# Annealing temperature and dopant profile width after implantation

## The narrowest profile changes hands twice

We compared isothermal anneals at 700, 800 and 900 °C in a model of transient enhanced diffusion, with dopant parameters close to those of indium in silicon. Ranked by profile width $\sigma$ alone, each temperature is best in one time window (Fig. 1). The lower envelope of the three curves follows 700 °C first, passes to 900 °C after slightly less than a minute, and passes to 800 °C at the right-hand crossing of the dashed and dash-dotted curves.

The first window has a price. Interstitials leave the clusters at a constant rate, and dissolution at 700 °C takes about 840 s, so at the first handover only some 6% of them have gone. If the anneal must also remove all clusters, only the parts of the curves from the black markers onwards qualify. The choice is then between 900 °C for short anneals and 800 °C for those extending beyond the right-hand crossing.

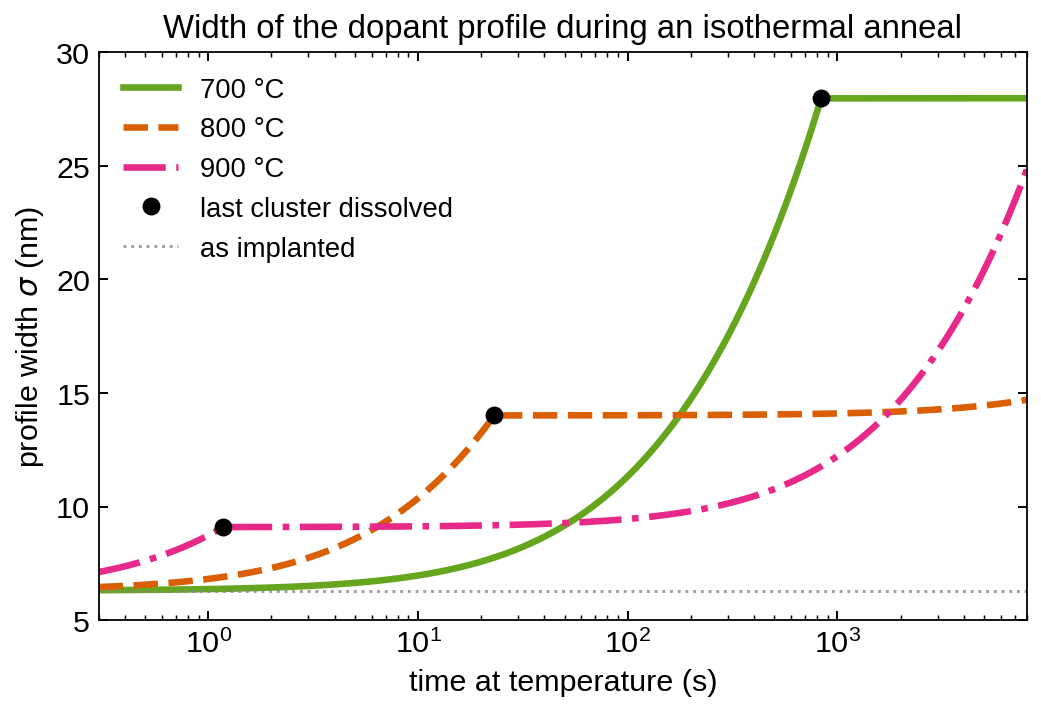

**Figure 1.** Calculated profile width $\sigma$ against time at temperature for 700 °C (solid), 800 °C (dashed) and 900 °C (dash-dotted). Black markers: last cluster dissolved. Dotted line: as-implanted width. Heating and cooling ramps are not included.

## Two activation energies set the order

The plateau heights measure the transient broadening. With $\sigma_0 = 6.3$ nm as implanted, $\sigma^2-\sigma_0^2$ is about $28^2-6.3^2 \approx 744$ nm² at 700 °C and $9.1^2-6.3^2 \approx 43$ nm² at 900 °C, a ratio of 17. The interstitial supersaturation cancels from this quantity: doubling it would double the enhanced diffusivity but halve the time to dissolve the clusters, moving the markers left at almost unchanged height. What remains is the ratio of the equilibrium dopant diffusivity (3.57 eV) to the interstitial transport capacity (4.97 eV). The transient broadening therefore has an effective activation energy of −1.40 eV, which reproduces the factor of 17.

Once the clusters are gone, the dopant diffuses at its equilibrium rate and the sign reverses: 3.57 eV makes this rate about 27 times higher at 900 °C than at 800 °C. The late upturn of the dash-dotted curve is this ordinary diffusion, and it eventually uses up the advantage gained in the first second or so. Because the 900 °C transient is that short, a real heating ramp could add appreciable broadening before the set temperature is reached; the 900 °C plateau should be read as the limit of very fast heating.